Dear colleague,

In the model I set out here, a planar AH$_3$ molecule turns pyramidal when the energy it gains by mixing an excited state into its ground state outweighs the elastic cost of bending. I derive this second-order Jahn–Teller criterion, the height of the pyramid and the barrier to inversion. I then express them through the orbitals of AH$_3$ and evaluate them for a model of the silyl radical SiH$_3$ and its anion SiH$_3^-$.

## The bending coordinate

**Premise 1.** The Born–Oppenheimer separation holds. The electronic Hamiltonian $\hat H$ is spin-free and includes the repulsion of the nuclei, so its eigenvalues are potential energies for nuclear motion. A barrier is a difference of such energies, without zero-point energy.

**Premise 2.** The three A–H bonds keep a fixed length $R$ and make equal angles with one another. The words "stable", "minimum" and "barrier" refer to this path.

Put A at the origin and $z$ along the threefold axis. Let $Q$ be the signed height of A above the plane of the hydrogens, with $|Q|<R$. The hydrogens then lie at

$$\mathbf r_j=(\rho\cos\varphi_j,\ \rho\sin\varphi_j,\ -Q),\qquad \rho=\sqrt{R^2-Q^2},\qquad \varphi_j=\frac{2\pi j}{3},$$

with $j=1,2,3$. The scalar product of two of these vectors is $Q^2-\rho^2/2$, so the H–A–H angle $\theta$ obeys

$$\cos\theta=\frac12\left(\frac{3Q^2}{R^2}-1\right). \tag{1}$$

The point group is $D_{3h}$ at $Q=0$ and $C_{3v}$ elsewhere. The threefold rotations and the vertical mirrors leave $Q$ unchanged. The horizontal mirror, the twofold rotations and the improper rotations reverse it. Hence $Q$ carries the characters $\chi(g)$ of the representation $A_2''$, listed below. I use capitals for the symmetries of states and lower case for orbitals and modes.

| | $E$ | $2C_3$ | $3C_2$ | $\sigma_h$ | $2S_3$ | $3\sigma_v$ |
|---|---|---|---|---|---|---|
| $A_1'$ | 1 | 1 | 1 | 1 | 1 | 1 |
| $A_2''$ | 1 | 1 | −1 | −1 | −1 | 1 |
| $z$ displacements of the four atoms | 4 | 1 | −2 | −4 | −1 | 2 |

In the last row each atom left in place contributes $+1$ if its $z$ displacement is kept and $-1$ if it is reversed. By the orthogonality of characters, this row contains $A_2''$

$$\frac{4+2+6+4+2+6}{12}=2$$

times. One of the two is the translation along $z$. In-plane displacements are even under $\sigma_h$ and contain no $A_2''$. The molecule therefore has a single $a_2''$ vibration, the umbrella mode, and our path sets out along it.

## Which excited states can soften the plane

Expand the Hamiltonian about the planar geometry:

$$\hat H(Q)=\hat H_0+Q\hat H_1+\tfrac12Q^2\hat H_2+\dots$$

An operation $g$ of $D_{3h}$ carries the nuclear frame at $Q$ into the frame at $\chi(g)Q$, apart from an exchange of identical nuclei. Acting on the electrons, it therefore gives $g\hat H(Q)g^{-1}=\hat H(\chi(g)Q)$. Comparing powers of $Q$, we find

$$g\hat H_1g^{-1}=\chi(g)\hat H_1,\qquad g\hat H_2g^{-1}=\hat H_2 .$$

Thus $\hat H_1$ has symmetry $A_2''$ and $\hat H_2$ is totally symmetric.

**Premise 3.** The ground state $|0\rangle$ of the planar molecule is orbitally nondegenerate. It belongs to a one-dimensional representation $\Gamma_0$, whose characters are $\pm1$.

The function $\hat H_1|0\rangle$ then belongs to $\Gamma_0\otimes A_2''$ and has the spin of $|0\rangle$. Functions of different symmetry or spin are orthogonal. For an eigenstate $|i\rangle$ of $\hat H_0$, the element $\langle i|\hat H_1|0\rangle$ consequently vanishes unless the two spins agree and

$$\Gamma_i=\Gamma_0\otimes A_2'',\qquad\text{that is,}\qquad \Gamma_0\otimes\Gamma_i=A_2''. \tag{2}$$

The ground state itself fails this condition, since $\Gamma_0\otimes\Gamma_0=A_1'$. Its energy has no term linear in $Q$, and the planar geometry is a stationary point. Second-order Rayleigh–Schrödinger perturbation theory gives the curvature there:

$$K_{\rm p}=\langle0|\hat H_2|0\rangle-2\sum_{i\ne0}\frac{|\langle i|\hat H_1|0\rangle|^2}{E_i-E_0}. \tag{3}$$

The sum runs over a complete set of excited states of energies $E_i$. The first term is the stiffness the molecule would have if its electronic wavefunction were frozen in the planar form. Every denominator is positive, so each coupled excited state lowers the curvature. This lowering is the second-order Jahn–Teller effect.

## The two-state energy surface

To follow the energy to finite $Q$, I add two premises.

**Premise 4.** The wavefunction is a combination of two real planar states: $|0\rangle$, whose energy I take as zero, and one state $|1\rangle$ at energy $D>0$ that has the same spin and satisfies (2). Their coupling $F=\langle0|\hat H_1|1\rangle$ is nonzero, and I choose the sign of $|1\rangle$ so that $F>0$.

**Premise 5.** The matrix elements end with the terms in $Q^2$, and the two states have the same frozen stiffness, $\langle0|\hat H_2|0\rangle=\langle1|\hat H_2|1\rangle=k_0>0$.

The diagonal elements of $\hat H_1$ vanish by the argument that led to (2). The off-diagonal element of $\hat H_2$ vanishes because a totally symmetric operator cannot connect states of different symmetry. What remains is

$$\mathbf H(Q)=\tfrac12k_0Q^2\,\mathbf 1+\begin{pmatrix}0&FQ\\FQ&D\end{pmatrix}.$$

Write an eigenvalue as $E=\tfrac12k_0Q^2+\varepsilon$. The secular equation is

$$\varepsilon(\varepsilon-D)-F^2Q^2=0, \tag{4}$$

and its two roots give the surfaces

$$E_\pm(Q)=\tfrac12k_0Q^2+\frac D2\pm S(Q),\qquad S(Q)=\sqrt{\frac{D^2}{4}+F^2Q^2}. \tag{5}$$

The ground surface is $E_-$, and $E_-(0)=0$. For $2F|Q|<D$ the binomial series gives

$$S=\frac D2+\frac{F^2Q^2}{D}-\frac{F^4Q^4}{D^3}+\dots,$$

so that

$$E_-=\frac12\left(k_0-\frac{2F^2}{D}\right)Q^2+\frac{F^4}{D^3}Q^4+\dots$$

The planar curvature is $K_{\rm p}=k_0-2F^2/D$, which is (3) with one term in the sum. It is negative, and the planar form unstable, when

$$\boxed{\ \frac{2F^2}{D}>k_0\ }\qquad\text{or}\qquad \eta\equiv\frac{2F^2}{k_0D}>1. \tag{6}$$

Symmetry decides whether $F$ can differ from zero. The size of $\eta$ decides whether the molecule bends.

## The pyramid and its barrier

You can find the minima without a series by taking $S$ as the variable. It starts at $D/2$ and rises monotonically with $|Q|$. Substituting $Q^2=(S^2-D^2/4)/F^2$ into (5) gives

$$E_-=\frac{k_0}{2F^2}S^2-S+\frac D2-\frac{k_0D^2}{8F^2}.$$

Completing the square in $S$ leaves the constant $-F^2/(2k_0)+D/2-k_0D^2/(8F^2)$, which is itself minus a square:

$$E_-=\frac{k_0}{2F^2}\left(S-\frac{F^2}{k_0}\right)^2-\frac{F^2}{2k_0}\left(1-\frac{k_0D}{2F^2}\right)^2. \tag{7}$$

The first term is smallest when $S$ is as close as it can be to $F^2/k_0=\eta D/2$. There are two cases.

If $\eta\le1$, this value lies at or below the starting value $D/2$. The energy then rises monotonically with $|Q|$, and the planar form is the minimum. The borderline case $\eta=1$ is thus stable, and (6) is necessary as well as sufficient for bending.

If $\eta>1$, the first term of (7) falls to zero at $S=F^2/k_0$ and rises beyond it. Squaring this condition gives $D^2/4+F^2Q^2=F^4/k_0^2$. There are two equivalent minima, at $Q=\pm Q_0$, with

$$\boxed{\ Q_0^2=\frac{F^2}{k_0^2}-\frac{D^2}{4F^2}\ }=\frac{D^2}{4F^2}\,(\eta^2-1). \tag{8}$$

Between them the energy is highest at $Q=0$. The inversion barrier is therefore $B=E_-(0)-E_-(Q_0)$, and we read it from the last term of (7):

$$\boxed{\ B=\frac{F^2}{2k_0}\left(1-\frac{k_0D}{2F^2}\right)^2\ }=\frac{D\,(\eta-1)^2}{4\eta}. \tag{9}$$

The second forms of (8) and (9) follow from $k_0=2F^2/(\eta D)$. Both results hold under Premises 1 to 5, for $\eta>1$ and for parameters that give $Q_0<R$.

## What you can compare with a measurement

**The vertical gap.** The two surfaces are $2S$ apart. At the minimum this separation is

$$E_+(Q_0)-E_-(Q_0)=\frac{2F^2}{k_0}=\eta D. \tag{10}$$

A vertical excitation of the pyramid therefore costs $\eta$ times the planar gap $D$ that enters the criterion.

**The mixing.** Write the lower state as $v_0|0\rangle+v_1|1\rangle$, normalised. The first row of the eigenvalue equation reads $FQv_1=\varepsilon v_0$, with $\varepsilon=D/2-S$. Using (4), we get

$$\frac{v_1^2}{v_0^2}=\frac{\varepsilon}{\varepsilon-D}=\frac{S-D/2}{S+D/2}.$$

The weight of the upper planar state is then

$$w=v_1^2=\frac12\left(1-\frac{D}{2S}\right),\qquad w(Q_0)=\frac12\left(1-\frac1\eta\right). \tag{11}$$

**The curvature of the well.** Since $dS/dQ=F^2Q/S$, two differentiations of (5) give

$$\frac{d^2E_-}{dQ^2}=k_0-\frac{F^2}{S}+\frac{F^4Q^2}{S^3}.$$

At $S=F^2/k_0$ the first two terms cancel. With (8), the curvature at the minimum is

$$K_{\rm m}=\frac{k_0^3Q_0^2}{F^2}=k_0\left(1-\frac1{\eta^2}\right). \tag{12}$$

**The umbrella wavenumber.** Let the atomic masses be $m_{\rm A}$ and $m_{\rm H}$, with $M=m_{\rm A}+3m_{\rm H}$. Measured from the centre of mass, A is at height $3m_{\rm H}Q/M$ and the hydrogens are at $-m_{\rm A}Q/M$. Each hydrogen also moves radially, with velocity $\dot\rho=-Q\dot Q/\rho$. The kinetic energies add up to $\tfrac12\mu(Q)\dot Q^2$, where

$$\mu(Q)=\frac{3m_{\rm H}m_{\rm A}}{M}+\frac{3m_{\rm H}Q^2}{R^2-Q^2}.$$

With $c$ the speed of light, small oscillations along the path about $Q_0$ have the harmonic wavenumber

$$\tilde\nu=\frac{1}{2\pi c}\sqrt{\frac{K_{\rm m}}{\mu(Q_0)}}. \tag{13}$$

**A test of the model.** Equations (8) and (12) give $K_{\rm m}Q_0^2=D(\eta^2-1)^2/(2\eta^3)$. Dividing by (9) removes $D$:

$$\frac{K_{\rm m}Q_0^2}{B}=2\left(1+\frac1\eta\right)^2. \tag{14}$$

For $\eta>1$ this ratio lies between 2 and 8. If the height, well curvature and barrier that you determine give a value outside that interval, no choice of parameters in (5) reproduces them. If the value is inside, (14) fixes $\eta$. Then (9) gives $D$, (8) gives $F$ and (12) gives $k_0$.

## The orbitals of AH₃

**Premise 6.** The valence orbitals are built from an orthonormal Hückel basis: $s$, $p_x$, $p_y$ and $p_z$ on A, and one $1s$ orbital $u_j$ on each hydrogen. The one-electron Hamiltonian $\hat h$ has no element between $s$ and $p$ on A. Its element between a $p$ orbital and $u_j$ is a nonzero constant $V$ times the cosine of the angle between the orbital's axis and the bond.

In the planar molecule, $s$ and the sum $(u_1+u_2+u_3)/\sqrt3$ both have symmetry $a_1'$. They form a bonding orbital $1a_1'$ and an antibonding orbital $2a_1'$, where the numbering counts valence orbitals. The pair $p_x,p_y$ and the other two hydrogen combinations have symmetry $e'$ and form a bonding and an antibonding pair. The orbital $p_z$ has symmetry $a_2''$, finds no partner in the basis and is nonbonding.

I take the bonding levels to lie below $a_2''$ and the antibonding levels above it. SiH$_3$ has seven valence electrons and SiH$_3^-$ has eight, so their planar configurations are

$$(1a_1')^2(1e')^4(a_2'')^n,$$

with $n=1$ for the radical and $n=2$ for the anion. Closed shells are totally symmetric. Promoting one electron from $a_2''$ to $2a_1'$ without changing the spin therefore takes the radical from $^2A_2''$ to $^2A_1'$, and the anion from $^1A_1'$ to $^1A_2''$. In both cases the product of the two symmetries is $A_2''$, as (2) requires. The $a_2''\to a_1'$ excitation couples to the ground state through the $a_2''$ umbrella mode.

To see the coupling itself, name the two planar orbitals

$$a=p_z,\qquad b=C_s\,s+C_{\rm H}\,\frac{u_1+u_2+u_3}{\sqrt3},$$

where $b$ is $2a_1'$ and its coefficients are real and nonzero. Each bond has the direction cosine $-Q/R$ with the $z$ axis. The three hydrogens contribute equally, and

$$\langle a|\hat h|b\rangle=3\cdot\frac{C_{\rm H}}{\sqrt3}\cdot V\left(-\frac QR\right)=-\frac{\sqrt3\,C_{\rm H}V}{R}\,Q\equiv fQ.$$

I choose the sign of $b$ so that $f>0$. The element vanishes at $Q=0$, where the hydrogens lie in the nodal plane of $p_z$, and grows linearly as they leave it.

## One electron or two

**Premise 7.** The $n$ electrons move independently in the space of $a$ and $b$. These orbitals are separated by $\Delta>0$ at $Q=0$, and both diagonal elements shift by $\tfrac12\kappa Q^2$, with $\kappa\ge0$. The other electrons and the nuclei contribute $\tfrac12k_{\rm c}Q^2$, with $k_{\rm c}>0$. The parameters $R$, $\Delta$, $f$, $k_{\rm c}$ and $\kappa$ are the same for both values of $n$.

This premise takes the place of Premises 4 and 5. The one-electron matrix has the form already diagonalised, so its lower level, measured from the planar level of $a$, is

$$e_-=\tfrac12\kappa Q^2+\frac\Delta2-\sqrt{\frac{\Delta^2}{4}+f^2Q^2}.$$

All $n$ electrons occupy this level, and the total energy is $\tfrac12k_{\rm c}Q^2+ne_-$. Taking the factor $n$ under the root gives

$$E^{(n)}=\tfrac12(k_{\rm c}+n\kappa)Q^2+\frac{n\Delta}{2}-\sqrt{\frac{(n\Delta)^2}{4}+(nf)^2Q^2}.$$

This is the lower surface of (5), with

$$k_0=k_{\rm c}+n\kappa,\qquad D=n\Delta,\qquad F=nf. \tag{15}$$

For the radical, the two states of Premise 4 are the configurations with the odd electron in $a$ or in $b$. For the anion there are three singlets, with spatial parts $aa$, $(ab+ba)/\sqrt2$ and $bb$. Either electron can make the transition, so neighbouring singlets are coupled by $2fQ/\sqrt2=\sqrt2fQ$. Apart from the common term $\tfrac12k_0Q^2$, their matrix is

$$\begin{pmatrix}0&\sqrt2fQ&0\\\sqrt2fQ&\Delta&\sqrt2fQ\\0&\sqrt2fQ&2\Delta\end{pmatrix},$$

and its secular equation factorises:

$$(\Delta-\varepsilon)\left[\varepsilon(\varepsilon-2\Delta)-4f^2Q^2\right]=0.$$

The square bracket is (4) with $D=2\Delta$ and $F=2f$, which confirms (15). Please read the anion's $D$ and $F$ as effective parameters of its ground surface. The state that enters (3) is the singly excited singlet, with gap $\Delta$ and coupling $\sqrt2f$. It lowers the curvature by $4f^2/\Delta$, which equals $2F^2/D$.

Inserting (15) into (6), (8) and (9) gives

$$\eta_n=\frac{2nf^2}{(k_{\rm c}+n\kappa)\Delta},\qquad Q_0=\frac{\Delta}{2f}\sqrt{\eta_n^2-1},\qquad B=\frac{n\Delta(\eta_n-1)^2}{4\eta_n}. \tag{16}$$

The ratio $D/S$ is unchanged when $D$ and $F$ are both divided by $n$. Hence (11) gives the weight of $b$ in the occupied orbital for either species. Likewise, (10) divided by $n$ gives the orbital spacing at the minimum, $\eta_n\Delta$.

The two species are related by

$$\frac{\eta_2}{\eta_1}=1+\frac{k_{\rm c}}{k_{\rm c}+2\kappa}>1.$$

Both $\sqrt{\eta^2-1}$ and $(\eta-1)^2/\eta$ increase for $\eta>1$, the latter because its derivative is $1-1/\eta^2$. Under Premise 7, then, a pyramidal radical implies a taller anion with more than twice the barrier.

## Numbers for a model of SiH₃ and SiH₃⁻

I assume the following round parameters, so the results belong to the model and are not measured properties of the two species:

- bond length $R$ = 1.5 Å;
- planar orbital gap $\Delta$ = 5 eV;
- orbital coupling $f$ = 6 eV/Å;
- stiffness of the frame $k_{\rm c}$ = 6 eV/Å²;
- stiffness per active electron $\kappa$ = 4 eV/Å².

The masses are given as 27.98 amu for silicon and 1.008 amu for hydrogen.

| Quantity | Equation | SiH$_3$ ($n=1$) | SiH$_3^-$ ($n=2$) |
|---|---|---|---|
| $k_0$ (eV/Å²) | (15) | 10 | 14 |
| $D$ (eV) | (15) | 5 | 10 |
| $F$ (eV/Å) | (15) | 6 | 12 |
| $2F^2/D$ (eV/Å²) | (6) | 14.4 | 28.8 |
| $\eta$ | (6) | 1.44 | 2.06 |
| $Q_0$ (Å) | (8) | 0.432 | 0.749 |
| $\theta$ (degrees) | (1) | 112.1 | 97.2 |
| $B$ (eV) | (9) | 0.168 | 1.36 |
| $w(Q_0)$ | (11) | 0.153 | 0.257 |
| $K_{\rm m}$ (eV/Å²) | (12) | 5.18 | 10.7 |
| $\tilde\nu$ (cm⁻¹) | (13) | 685 | 882 |

Both species satisfy the criterion, with planar curvatures of −4.40 eV/Å² for the radical and −14.8 eV/Å² for the anion. Both heights are below $R$, as the path requires. By (16), with the other parameters held fixed, the radical would become planar if the orbital gap were raised to 7.20 eV, and the anion if it were raised to 10.3 eV. For a gap between these values you would have a planar radical and a pyramidal anion.

At the assumed gap of 5 eV, adding the second electron raises the pyramid by 0.317 Å, closes the H–Si–H angle by 14.8 degrees and multiplies the inversion barrier by 8.1, from 0.168 eV to 1.36 eV.

How does the second electron reshape the path to inversion? I plot the ground surface $E^{(n)}$ against $Q$ for both species, each measured from its own planar energy, with $\Delta$ = 5 eV and the same assumed $f$, $k_{\rm c}$ and $\kappa$. You can see that both are double wells with a maximum at the planar form, but the radical's minima at $\pm$0.432 Å are shallow, while the anion's at $\pm$0.749 Å lie farther out and much deeper.

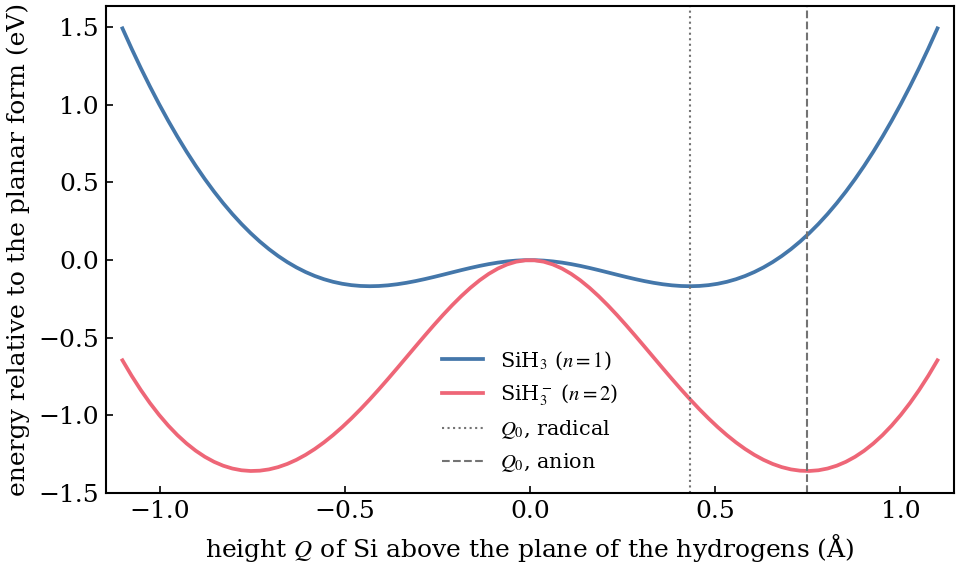

Yours sincerely